## Appendix: A charged probe tip near a neutral gold sphere

**Problem.** An isolated, neutral Au sphere of radius $a$ = 20 nm lies in vacuum. A probe tip is modelled as an assumed point charge $q$ = 10 $e$, with $e$ the elementary charge, at $d$ = 30 nm from the centre. The gold is assumed to be an ideal conductor, the limit $\varepsilon\to\infty$ of a uniform dielectric of relative permittivity $\varepsilon$. For this electrostatic model, find (a) the induced potential and the potential of the sphere, (b) the interaction energy and the force on the tip, and (c) the surface charge density.

**Solution.** We use SI units with $k=1/(4\pi\varepsilon_0)$ and zero potential at infinity. The radius $r$ is measured from the centre and the angle $\theta$ from the direction of the tip; $x=\cos\theta$ and $s=a/d$ = 0.667.

**(a) Potential.** The generating function of the Legendre polynomials,

$$G(x,t)=(1-2xt+t^2)^{-1/2}=\sum_{l=0}^\infty t^lP_l(x),\qquad |t|<1,\ |x|\le1, \tag{1}$$

with $t=r/d$ gives the tip's potential for $r<d$ as $\sum_l c_lr^lP_l$, where $c_l=kq/d^{l+1}$. By Laplace's equation, the total potential inside is $\sum_l A_lr^lP_l$ and the induced potential outside is $\sum_l B_lr^{-l-1}P_l$. Continuity of the potential and of the normal displacement at $r=a$ requires

$$A_la^l=c_la^l+B_la^{-l-1},\qquad \varepsilon lA_la^{l-1}=lc_la^{l-1}-(l+1)B_la^{-l-2}.$$

Eliminating $A_l$ gives, for $r\ge a$,

$$\phi_{\rm ind}=-kq\sum_{l=1}^\infty\frac{l(\varepsilon-1)}{l\varepsilon+l+1}\,\frac{a^{2l+1}}{(dr)^{l+1}}P_l(x). \tag{2}$$

The $l=0$ term vanishes, as neutrality demands. At the poles $\varepsilon=-(l+1)/l$, $l\ge1$, the boundary conditions have nonzero solutions with $c_l=0$: these are the surface modes.

For $\varepsilon>1$ the first fraction in (2) lies between 0 and 1, and $|P_l|\le1$. A convergent geometric series therefore bounds the sum, and $\varepsilon\to\infty$ may be taken term by term. The fraction tends to 1, and (1) with $t=a^2/(dr)$ yields

$$\phi_{\rm ind}=-kqs\left[\frac{1}{\sqrt{r^2-2rbx+b^2}}-\frac1r\right],\qquad b=\frac{a^2}{d}. \tag{3}$$

This is the potential of an image charge $-qs$ = −6.67 $e$ at $b$ = 13.3 nm on the axis and an opposite charge at the centre. On $r=a$ the first term cancels the tip's potential, leaving the sphere at $V=kq/d$ = 0.480 V.

**(b) Energy and force.** Since $\phi_{\rm ind}\propto q$, building up the charge from zero gives the interaction energy $U=\tfrac12q\,\phi_{\rm ind}$, evaluated at $r=d$, $x=1$:

$$U=-\frac{kq^2a^3}{2d^2(d^2-a^2)}=-\frac{kq^2}{d}\,\frac{s^3}{2(1-s^2)}.$$

The radial force on the tip is

$$F=-\frac{\partial U}{\partial d}=-\frac{kq^2}{d^2}\,\frac{s^3(2-s^2)}{(1-s^2)^2},$$

which is attractive for every $d>a$. Inserting the data,

$U$ = −(4.80 eV) × 0.267 = −1.28 eV,

$F$ = −(25.6 pN) × 1.49 = −38.3 pN.

**(c) Surface charge.** The density is $\sigma=-\varepsilon_0\,\partial\phi/\partial r$ at $r=a$, with $\phi$ the total outside potential. For $a\le r<d$ each order $l\ge1$ contributes $c_l(r^l-a^{2l+1}r^{-l-1})P_l$ to $\phi$, and $l=0$ contributes a constant. Applying $1+2t\,\partial/\partial t$ to (1) at $t=s$ sums the resulting series:

$$\sigma=-\sigma_0\sum_{l=1}^\infty(2l+1)s^lP_l(x)=-\sigma_0\left[\frac{1-s^2}{(1-2sx+s^2)^{3/2}}-1\right],$$

where $\sigma_0=q/(4\pi ad)$ = 0.212 mC/m². The density is −2.97 mC/m² facing the tip ($x=1$) and 0.187 mC/m² at the far pole ($x=-1$). It changes sign where the bracket vanishes,

$$\cos\theta_0=\frac{1+s^2-(1-s^2)^{2/3}}{2s},$$

so the negative charge occupies a cap of half-angle $\theta_0$ = 54.8°.

The negative charge is sharply concentrated under the tip, while the equal positive charge is spread thinly over the rest of the sphere. The figure shows this in $\sigma(\theta)$ for $a$ = 20 nm and $q$ = 10 $e$, with the tip at $d$ = 30 nm and, for comparison, at 40 nm and 60 nm. As the tip recedes, the density facing it falls quickly in magnitude and the negative cap widens.

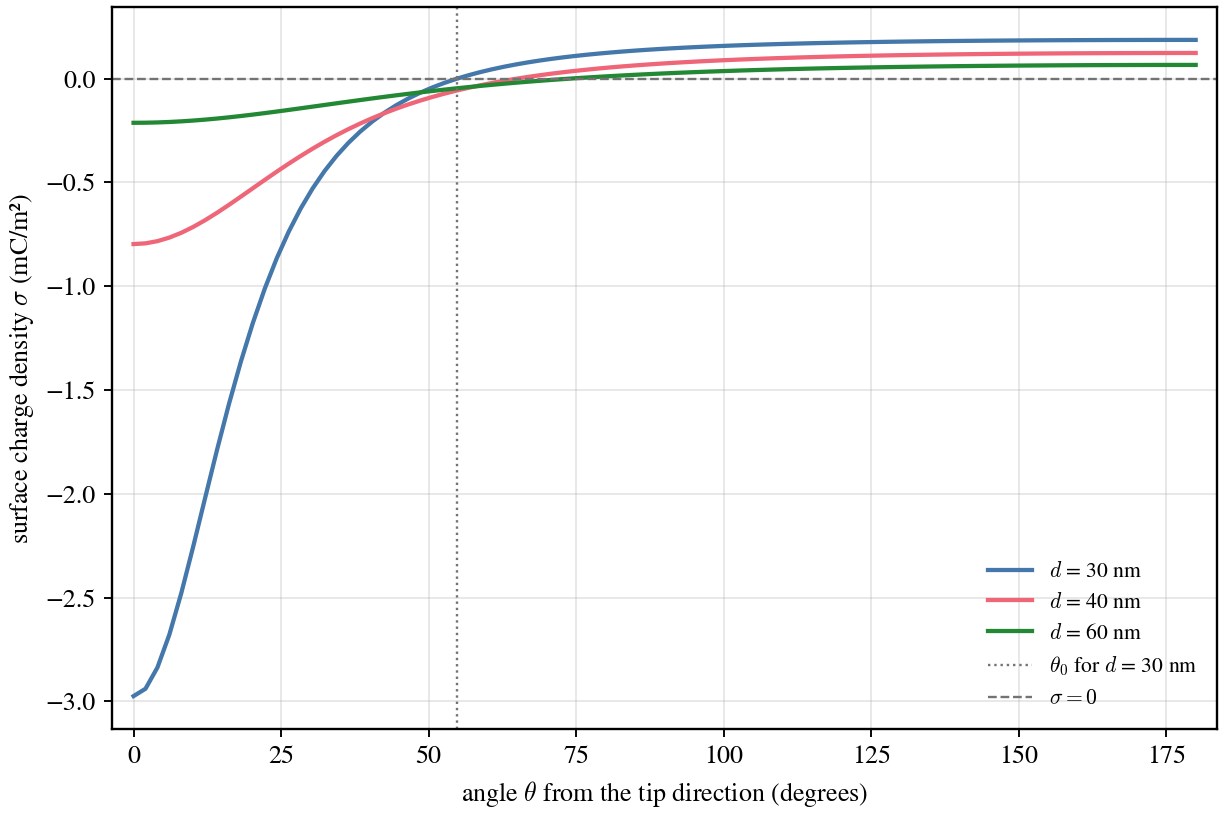

